\section*{Problem}

A host molecule (electron donor) and a dopant molecule (electron acceptor) form a complex in the channel layer of an organic thin-film transistor. Bulky side chains on the host hold the two molecular planes apart, so that the frontier orbitals overlap weakly. Treat the following model complex.

\begin{itemize}
\item The host HOMO lies an assumed $5.20\,\mathrm{eV}$ below the vacuum level, and the dopant LUMO an assumed $4.80\,\mathrm{eV}$ below it.
\item The coupling depends on the plane separation $d$ as
\begin{equation}
t(d)=t_0\,\exp\!\left(-\frac{d-d_0}{\lambda}\right),
\label{eq:coupling}
\end{equation}
with an assumed coupling $t_0=0.20\,\mathrm{eV}$ at $d_0=0.35\,\mathrm{nm}$ and an assumed decay length $\lambda=0.080\,\mathrm{nm}$.
\item With the bulky side chains, $d=0.45\,\mathrm{nm}$. A compact reference complex without them has $d=d_0$ and the same orbital energies.
\end{itemize}

Two electrons of opposite spin occupy the complex. Let $\delta$ be the mean number of electrons on the dopant orbital, so that $\delta=0$ means that both electrons are on the host.

\begin{enumerate}
\item[(a)] Derive the gap between the two hybrid orbitals and the transferred charge $\delta$.
\item[(b)] Evaluate both for the bulky and for the compact complex.
\item[(c)] Find the leading weak-coupling form of $\delta$, bound its relative error, and apply it to the bulky complex.
\item[(d)] Find the largest separation at which $\delta$ is at least $0.10$.
\end{enumerate}

\section*{Solution}

\subsection*{Premises and conventions}

The host orbital $|H\rangle$ and the dopant orbital $|L\rangle$ are taken as an orthonormal pair, and the energies $E_H$, $E_L$ and the real coupling $t=\langle H|\hat h|L\rangle$ refer to this pair, where $\hat h$ is the one-electron Hamiltonian. Other orbitals and the interaction between the two electrons are left out of the model. Energies are measured from the vacuum level, so both orbital energies are negative. Their separation is
\begin{equation}
\Delta=E_L-E_H=(-4.80\,\mathrm{eV})-(-5.20\,\mathrm{eV})=0.400\,\mathrm{eV}.
\end{equation}
Intermediate values are printed rounded and carried unrounded.

\subsection*{(a) Gap and transferred charge}

With the mean energy $\bar E=(E_H+E_L)/2$, the Hamiltonian in the basis $(|H\rangle,|L\rangle)$ is
\begin{equation}
\mathbf h=\begin{pmatrix}\bar E-\Delta/2 & t\\ t & \bar E+\Delta/2\end{pmatrix}.
\end{equation}
Setting $\det(\mathbf h-E\,\mathbf 1)=0$ gives
\begin{equation}
(E-\bar E)^2=\frac{\Delta^2}{4}+t^2 .
\end{equation}
The two hybrid orbitals therefore have the energies
\begin{equation}
E_\pm=\bar E\pm\frac{G}{2},\qquad G=\sqrt{\Delta^2+4t^2}.
\label{eq:gap}
\end{equation}
Both electrons fill the lower orbital, and the upper one is empty. The gap of the complex is $E_+-E_-=G$.

Write the lower orbital as $a|H\rangle+b|L\rangle$ with $a^2+b^2=1$. The first row of $(\mathbf h-E_-\mathbf 1)(a,b)^{\mathsf T}=0$ reads
\begin{equation}
\frac{G-\Delta}{2}\,a+t\,b=0
\quad\Longrightarrow\quad
\frac{b}{a}=-\frac{G-\Delta}{2t}.
\end{equation}
Normalisation turns this ratio into the weight on the dopant:
\begin{equation}
b^2=\frac{(G-\Delta)^2}{(G-\Delta)^2+4t^2}.
\end{equation}
Since $4t^2=G^2-\Delta^2=(G-\Delta)(G+\Delta)$, a factor $G-\Delta$ cancels:
\begin{equation}
b^2=\frac{G-\Delta}{(G-\Delta)+(G+\Delta)}=\frac12\left(1-\frac{\Delta}{G}\right).
\end{equation}
Two electrons occupy this orbital, so $\delta=2b^2$ and
\begin{equation}
\boxed{\;\delta=1-\frac{\Delta}{\sqrt{\Delta^2+4t^2}}\;}
\label{eq:delta}
\end{equation}
The dopant carries the charge $-e\delta$ and the host $+e\delta$, relative to the state with both electrons on the host. The sign of $t$ drops out, because $t$ enters as its square.

\emph{Check.} By the Hellmann--Feynman theorem the weight on the dopant is also $b^2=\partial E_-/\partial E_L$ at fixed $E_H$ and $t$. Differentiating \eqref{eq:gap} gives $\tfrac12-\Delta/(2G)$, in agreement with the result above.

\subsection*{(b) Numerical values}

For the bulky complex, \eqref{eq:coupling} gives
\begin{equation}
t=(0.20\,\mathrm{eV})\exp\!\left(-\frac{0.45\,\mathrm{nm}-0.35\,\mathrm{nm}}{0.080\,\mathrm{nm}}\right)=0.0573\,\mathrm{eV}.
\end{equation}
The gap follows from \eqref{eq:gap}:
\begin{equation}
G=\sqrt{(0.400\,\mathrm{eV})^2+4\,(0.0573\,\mathrm{eV})^2}=0.41609\,\mathrm{eV}.
\end{equation}
The transferred charge follows from \eqref{eq:delta}, where the energy units cancel:
\begin{equation}
\delta=1-\frac{0.40000\,\mathrm{eV}}{0.41609\,\mathrm{eV}}=0.0387.
\end{equation}
The same steps with $t=t_0$ give the values for the compact complex.

\begin{center}
\begin{tabular}{lcccc}
\hline
Complex & $d$ (nm) & $t$ (eV) & $G$ (eV) & $\delta$\\
\hline
Compact & $0.35$ & $0.20$ & $0.566$ & $0.293$\\
Bulky side chains & $0.45$ & $0.0573$ & $0.416$ & $0.0387$\\
\hline
\end{tabular}
\end{center}

In this model the wider spacing divides the coupling by $3.49$ and the transferred charge by $7.57$.

\subsection*{(c) Weak-coupling form}

Let $x=4t^2/\Delta^2$. For $\Delta>0$, \eqref{eq:delta} becomes
\begin{equation}
\delta=1-\frac{1}{\sqrt{1+x}}=\frac12\int_0^x(1+u)^{-3/2}\,du .
\end{equation}
The integrand factor $(1+u)^{-3/2}$ is convex and decreasing. For $u>0$ it therefore lies above its tangent at $u=0$ and below its value there:
\begin{equation}
1-\frac{3u}{2}<(1+u)^{-3/2}<1 .
\end{equation}
Integration from $0$ to $x$ and multiplication by $\tfrac12$ give
\begin{equation}
\frac{x}{2}-\frac{3x^2}{8}<\delta<\frac{x}{2}.
\end{equation}
The leading form is thus
\begin{equation}
\delta_{\mathrm w}=\frac{x}{2}=\frac{2t^2}{\Delta^2},
\qquad
0<\frac{\delta_{\mathrm w}-\delta}{\delta_{\mathrm w}}<\frac{3x}{4}=\frac{3t^2}{\Delta^2}.
\end{equation}
For the bulky complex,
\begin{equation}
\delta_{\mathrm w}=\frac{2\,(0.0573\,\mathrm{eV})^2}{(0.400\,\mathrm{eV})^2}=0.0410.
\end{equation}
The bound on the relative error is $6.16\%$, and the error itself, found with $\delta$ from part (b), is $5.76\%$.

\subsection*{(d) Largest separation for the required charge}

Equation \eqref{eq:delta} is solved for the coupling. From $\sqrt{\Delta^2+4t^2}=\Delta/(1-\delta)$ it follows that
\begin{equation}
t=\frac{\Delta}{2}\sqrt{\frac{1}{(1-\delta)^2}-1}
=\frac{\Delta}{2}\,\frac{\sqrt{\delta(2-\delta)}}{1-\delta},
\qquad 0<\delta<1 .
\end{equation}
For $\delta=0.10$ the required coupling is
\begin{equation}
t_{\min}=\frac{0.400\,\mathrm{eV}}{2}\,
\frac{\sqrt{0.10\,(2-0.10)}}{1-0.10}=0.0969\,\mathrm{eV}.
\end{equation}
At fixed $\Delta>0$, $\delta$ rises with $t$, and $t$ falls with $d$. The condition $t\ge t_{\min}$ therefore sets an upper limit on the separation. Inverting \eqref{eq:coupling} gives
\begin{equation}
d_{\max}=d_0+\lambda\ln\frac{t_0}{t_{\min}}
=0.35\,\mathrm{nm}+(0.080\,\mathrm{nm})\ln\frac{0.20\,\mathrm{eV}}{0.0969\,\mathrm{eV}}
=0.408\,\mathrm{nm}.
\end{equation}
The bulky complex has $d=0.45\,\mathrm{nm}>d_{\max}$, which agrees with its charge $\delta=0.0387<0.10$ from part (b). To reach the required charge at unchanged orbital energies, the side chains must let the planes approach by at least $0.0420\,\mathrm{nm}$.

How does the transferred charge fall as the planes move apart, and where can the weak-coupling form replace the full result? The plot shows $\delta$ and $\delta_{\mathrm w}$ against $d$, with $\Delta=0.400\,\mathrm{eV}$, $t_0=0.20\,\mathrm{eV}$, $d_0=0.35\,\mathrm{nm}$ and $\lambda=0.080\,\mathrm{nm}$ held fixed. The full curve falls through the required charge at $d_{\max}$, while the weak-coupling curve lies well above it at small separations and approaches it at large ones.

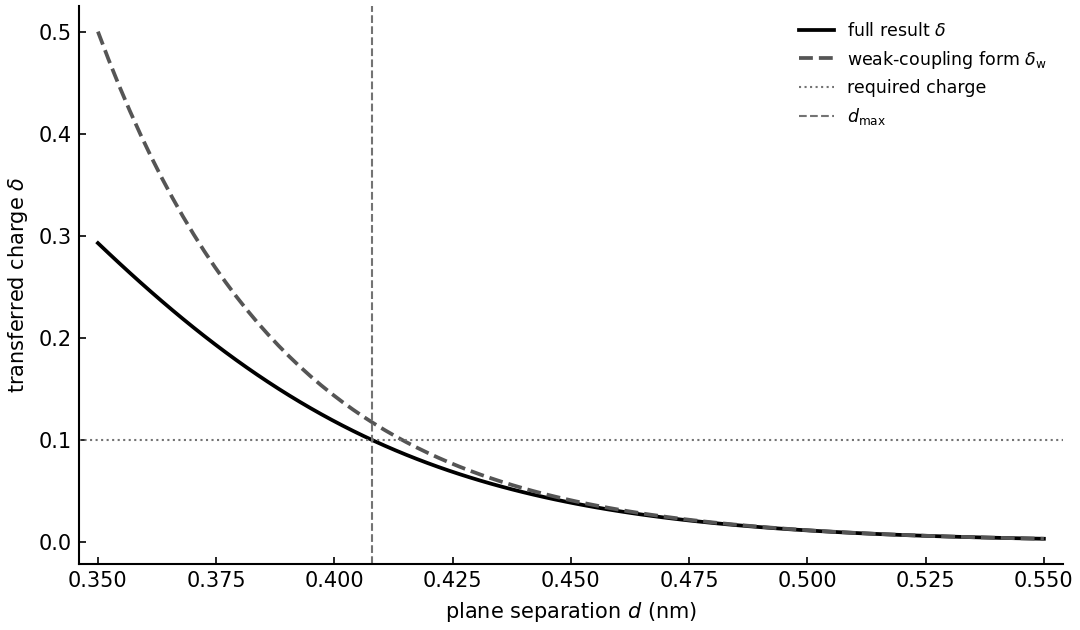

